# Range deviation of a four-phase pixel: comments in the margin

$$\sigma_d=\frac{c}{4\pi f}\,\frac{1}{A}\sqrt{\frac{B+s^2}{2}}$$

Here $f$ is the modulation frequency and $c$ the speed of light. $B$ is the mean number of electrons in **one** sample, averaged over the four. $A$ is the amplitude with which the mean of one sample varies with phase, and $s$ is the rms read noise of one sample in electrons. The comments first fix the model, then derive the result twice.

## Comments on the model

**1. "The phase is proportional to distance."** Light covers the distance $d$ twice, to the target and back, and the modulation advances by $2\pi f$ per unit time. The phase lag of the modulation is therefore

$$\varphi=\frac{4\pi f d}{c},\qquad d=\frac{c}{4\pi f}\,\varphi .$$

With $f$ free of error, a phase deviation $\sigma_\varphi$ in radians gives $\sigma_d=c\,\sigma_\varphi/(4\pi f)$. One full turn of phase spans a distance $c/(2f)$, and the whole number of turns is taken as known.

**2. "Each sample is an offset plus a cosine."** Let photoelectrons be generated at the mean rate $b_0+a_1\cos(\omega t-\varphi)$, with $\omega=2\pi f$ and $0\le a_1\le b_0$. Let sample $k$ collect an electron generated at time $t$ with probability

$$G_k(t)=\tfrac12\left[1+\cos(\omega t-\theta_k)\right],\qquad \theta_k=\frac{k\pi}{2},\quad k=0,1,2,3 .$$

Over an exposure $T$ of whole periods, the terms linear in a cosine average to zero, and the product of the two cosines averages to $\tfrac12\cos(\varphi-\theta_k)$. The mean count is therefore

$$m_k=B+A\cos(\varphi-\theta_k),\qquad B=\frac{b_0T}{2},\quad A=\frac{a_1T}{4}.$$

Constant sunlight adds to $b_0$ and leaves $a_1$ unchanged. It raises $B$ and leaves $A$ as it was. The derivations below use the form of $m_k$; another gate that yields the same form changes the expressions for $B$ and $A$, not the result.

**3. "The samples are independent."** The photoelectrons form a Poisson process with the stated rate. Selecting each electron independently with probability $G_k(t)$ leaves a Poisson count with mean and variance $m_k$. Samples from separate exposures are independent. Samples 0 and 2 may also share one exposure, because $G_0+G_2=1$: each electron goes to one of two stores, and independent splitting of a Poisson process gives independent counts. The same holds for samples 1 and 3.

Read noise is independent of the counts and between samples, with zero mean and variance $s^2$. The reading $n_k$ then has

$$\langle n_k\rangle=m_k,\qquad \operatorname{Var}n_k=m_k+s^2 .$$

The four variances differ whenever $A>0$. That the result is nevertheless independent of phase needs a proof, and both routes supply one.

**4. "The phase follows from two differences."** Define

$$I=n_0-n_2,\qquad Q=n_1-n_3 .$$

The offset cancels, and the means are $\langle I\rangle=D\cos\varphi$ and $\langle Q\rangle=D\sin\varphi$, where $D/2=A$. The estimate $\hat\varphi$ is the polar angle of the point $(I,Q)$:

$$I=\rho\cos\hat\varphi,\qquad Q=\rho\sin\hat\varphi,\qquad \rho>0 .$$

The signs of $I$ and $Q$ fix the quadrant. The length of the mean vector is $D$, not $A$. If $D$ is quoted as the amplitude, the phase deviation reads $\sqrt{2(B+s^2)}/D$. If the total $B_4$ of all four samples is quoted, with $B=B_4/4$, it reads $\sqrt{(B_4/4+s^2)/2}/A$.

## First derivation: propagation of variances

**5. "The noise of each difference does not depend on phase."** Variances of independent readings add, also when the readings are subtracted:

$$\operatorname{Var}I=(m_0+s^2)+(m_2+s^2),\qquad \operatorname{Var}Q=(m_1+s^2)+(m_3+s^2) .$$

Opposite samples carry opposite cosine terms, so $(m_0+m_2)/2=(m_1+m_3)/2=B$. Hence

$$\operatorname{Var}I=\operatorname{Var}Q=2(B+s^2).$$

$I$ and $Q$ share no reading, so their covariance is zero.

**6. "Differentiate the arctangent."** From $\tan\hat\varphi=Q/I$, the differential of the angle is

$$d\hat\varphi=\frac{I\,dQ-Q\,dI}{I^2+Q^2}.$$

The same expression holds on the axis $I=0$, as follows from $\cot\hat\varphi=I/Q$. Evaluate the coefficients at the mean point, where $I^2+Q^2=D^2$. To first order in the deviations $\delta I$ and $\delta Q$,

$$\hat\varphi-\varphi=\frac{\cos\varphi\,\delta Q-\sin\varphi\,\delta I}{D}.$$

**7. "Take the variance."** With zero covariance and equal variances,

$$\sigma_\varphi^2=\frac{\cos^2\varphi\,\operatorname{Var}Q+\sin^2\varphi\,\operatorname{Var}I}{D^2}
=\frac{2(B+s^2)}{D^2}=\frac{1}{A^2}\,\frac{B+s^2}{2}.$$

The phase drops out because $\cos^2\varphi+\sin^2\varphi=1$. Multiplying $\sigma_\varphi$ by $c/(4\pi f)$ gives the result.

**8. "Which samples make the error?"** Written in the single readings, the first-order error is

$$\hat\varphi-\varphi=\frac{1}{D}\sum_{k=0}^{3}\sin(\theta_k-\varphi)\,\delta n_k .$$

At $\varphi=0$ the weights of samples 0 and 2 vanish. Their means are $B+A$ and $B-A$, and their unequal noise has no first-order effect. Samples 1 and 3 both have mean $B$ and carry the whole first-order error. At $\varphi=\pi/4$ all four weights have equal magnitude, and the surplus of shot noise in two samples balances the deficit in the other two.

## Second derivation: the probability of a half-turn

This route differentiates no arctangent. It asks how probable it is that the estimate lies on one side of a line through the origin, and obtains the distribution of the angle from the answer.

**9. "An inequality for an angle is an inequality for a sum."** Let $\varepsilon=\hat\varphi-\varphi$ be the phase error. For a trial angle $\delta$ form

$$L_\delta=Q\cos(\varphi+\delta)-I\sin(\varphi+\delta)=\rho\sin(\varepsilon-\delta).$$

Since $\rho>0$, the event $L_\delta>0$ is the event that $\varepsilon$ lies between $\delta$ and $\delta+\pi$, modulo a full turn. In terms of the readings, $L_\delta$ is a weighted sum:

$$L_\delta=\sum_{k=0}^{3}w_kn_k,\qquad w_k=\sin(\theta_k-\varphi-\delta).$$

**10. "Its mean and variance."** Inserting the means of $I$ and $Q$ gives

$$\langle L_\delta\rangle=D\left[\sin\varphi\cos(\varphi+\delta)-\cos\varphi\sin(\varphi+\delta)\right]=-D\sin\delta .$$

The variance is

$$V=\sum_k(m_k+s^2)\,w_k^2=2(B+s^2)+A\sum_k\cos(\theta_k-\varphi)\,w_k^2 ,$$

because $\sum_kw_k^2=2$. With $w_k^2=\tfrac12[1-\cos(2\theta_k-2\varphi-2\delta)]$, the last sum contains cosines of $\theta_k$ and of $3\theta_k$, each with a constant phase shift. Four equally spaced angles make both kinds sum to zero. Thus $V=2(B+s^2)$ for every $\varphi$ and every $\delta$.

**11. "The sum is Gaussian."** Let the read noise be Gaussian. The logarithm of the moment-generating function of $L_\delta$ is

$$\ln\langle e^{tL_\delta}\rangle=\sum_k\left[m_k\left(e^{w_kt}-1\right)+\frac{s^2w_k^2t^2}{2}\right].$$

Its cumulants of order $j\ge3$ are $\sum_km_kw_k^j$. Because $|w_k|\le1$, their magnitude is at most $\sum_km_kw_k^2\le V$. After division by $V^{j/2}$ they are at most $V^{1-j/2}$, which tends to zero as $V\to\infty$. In this limit every projection of the noise in $(I,Q)$ is Gaussian with the same variance, so the noise is a circular two-dimensional Gaussian. This limiting law is used from here on. Define

$$\sigma=\frac{\sqrt V}{D}=\frac{1}{A}\sqrt{\frac{B+s^2}{2}},$$

held fixed while $V\to\infty$. With $\Phi$ the cumulative normal distribution,

$$P(\delta<\varepsilon<\delta+\pi)=\Phi\!\left(-\frac{\sin\delta}{\sigma}\right).$$

**12. "From half-turns to a density."** Let $p(\varepsilon)$ be the density of the error, continued with period $2\pi$. Differentiating the last equation with respect to $\delta$ gives

$$p(\delta)-p(\delta+\pi)=\frac{\cos\delta}{\sqrt{2\pi}\,\sigma}\exp\!\left(-\frac{\sin^2\delta}{2\sigma^2}\right).$$

The term $p(\delta+\pi)$ belongs to estimates that point backwards when $|\delta|<\pi/2$. Their total probability follows from $\delta=\pi/2$ and equals $\Phi(-1/\sigma)$.

**13. "The second moment."** Take $-\pi<\varepsilon\le\pi$. The circular noise is symmetric about the mean vector, so $\langle\varepsilon\rangle=0$ and the variance is $\langle\varepsilon^2\rangle$. Integrate $\delta^2$ times the density difference over $|\delta|<\pi/2$ and substitute $x=\sin\delta/\sigma$:

$$J=\int_{-1/\sigma}^{1/\sigma}\arcsin^2(\sigma x)\,\frac{e^{-x^2/2}}{\sqrt{2\pi}}\,dx .$$

What $J$ leaves out is non-negative and has two parts. Replacing $p(\delta)$ by the difference omits at most $(\pi^2/4)\,\Phi(-1/\sigma)$, and the backward half adds at most $\pi^2\,\Phi(-1/\sigma)$. Therefore

$$0\le\langle\varepsilon^2\rangle-J\le\frac{5\pi^2}{4}\,\Phi\!\left(-\frac1\sigma\right).$$

The bound vanishes faster than any power of $\sigma$ as $\sigma\to0$. In $J$, use $\arcsin^2u=u^2+u^4/3+O(u^6)$ and the normal moments $\langle x^2\rangle=1$ and $\langle x^4\rangle=3$:

$$\langle\varepsilon^2\rangle=\sigma^2+\sigma^4+O(\sigma^6).$$

The leading term is $\sigma_\varphi^2=\frac{1}{A^2}\,\frac{B+s^2}{2}$. Multiplying its root by $c/(4\pi f)$ gives the same range deviation as the first route. The next term raises the rms error by the relative amount $\sigma^2/2$.

**14. "Would three samples do the same?"** Take $\theta_k=2\pi k/3$ with $k=0,1,2$, and let $\hat\varphi$ be the polar angle of $\sum_kn_k(\cos\theta_k,\sin\theta_k)$. The mean vector has length $\frac{3}{2}\,A$. The noise across it has variance $\sum_k(m_k+s^2)\sin^2(\theta_k-\varphi)$. Now $3\theta_k$ is a whole number of turns, so the third harmonic survives the sum, and to first order

$$\sigma_{\varphi,3}^2=\frac{2}{3}\,\frac{B+s^2}{A^2}-\frac{1}{3}\,\frac{\cos3\varphi}{A}.$$

The phase independence of the four-sample result thus rests on the spacing of the samples as well as on the cosine form of their means.

## Comments on the sunlit case

**15. "Put in the numbers."** Take $B$ = 100000 electrons, $A$ = 2000 electrons and $f$ = 100 MHz, with an assumed read noise $s$ = 30 electrons rms. The ratio $A/B$ is 0.0200. The phase deviation is 0.112 rad, and the factor $c/(4\pi f)$ is 239 mm per radian.

| Noise included | Range deviation (mm) |
|---|---|
| Shot noise alone, $s=0$ | 26.67 |
| Read noise alone | 2.530 |
| Both | 26.79 |

The first two entries add in squares to the third. Read noise supplies 0.892 % of the variance in this model. It would equal the shot noise at $s=\sqrt B$, which is 316 electrons.

**16. "Is this a small error?"** Comment 13 answers with the integral $J$. For these inputs $\sqrt J$ exceeds $\sigma$ by 0.651 %. The bound on the omitted part of $\langle\varepsilon^2\rangle$ is 3.3 × 10⁻¹⁸ rad². The bound $V^{-1/2}$ on the skewness of $L_\delta$ is 0.00223.

At small amplitude the rms range error for circular Gaussian noise levels off towards the value for a uniformly distributed phase, while the first-order $\sigma_d$ keeps rising as $1/A$. Both are plotted against $A$ for $B$ = 100000 electrons, $s$ = 30 electrons and $f$ = 100 MHz, with the phase error taken in $-\pi<\varepsilon\le\pi$. At the marked amplitude of the sunlit case the two curves nearly coincide; towards smaller $A$ the full error first runs above the first-order line and then crosses below it.

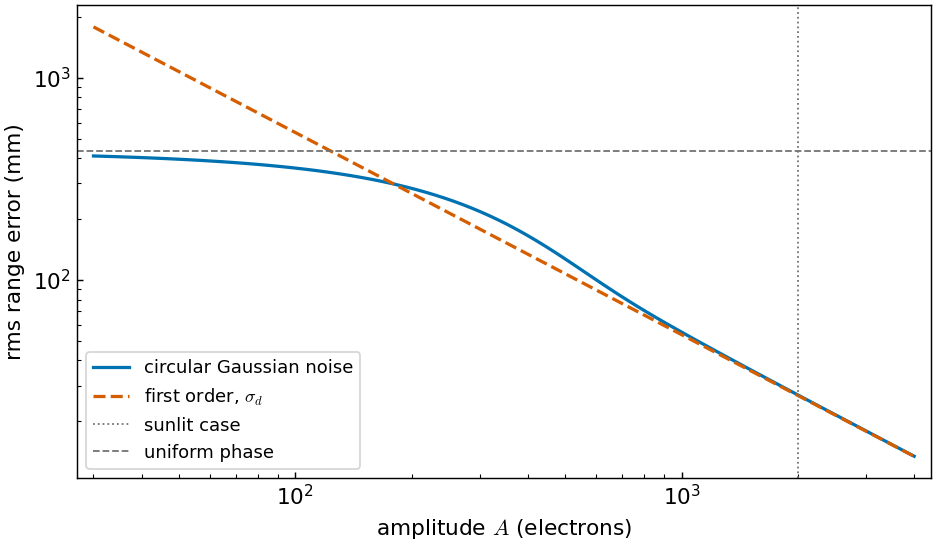

**17. "Add exposures to reach a target."** Sum the corresponding readings of $M$ independent sets of four, taken at the same distance. Then $B$, $A$ and $s^2$ are each multiplied by $M$, and $\sigma_d$ is divided by $\sqrt M$. For a deviation of at most 10 mm, the smallest whole number is $M$ = 8, which gives 9.47 mm.

## What each route assumes

**Both routes** assume:

- sample means $B+A\cos(\varphi-k\pi/2)$ with $A>0$ and with equal offset, amplitude and gain in all four samples;
- Poisson counts, and independent read noise of zero mean and equal variance $s^2$;
- a fixed distance during the four samples, an error-free $f$ and a known number of full turns.

**The first route** adds a linear expansion about the mean point, which requires deviations of $I$ and $Q$ small compared with $D$. It uses variances and covariances, so the read noise need not be Gaussian. What it yields is the standard deviation of the linearised estimate.

**The second route** adds Gaussian read noise and the limit $V\to\infty$ at fixed $\sigma$, in which the noise of $(I,Q)$ is a circular Gaussian. It needs no linear expansion to obtain the half-turn probability. The condition $\sigma\ll1$ enters when the second moment is reduced to its leading term. What it yields is the rms error of the angle itself, including its first correction.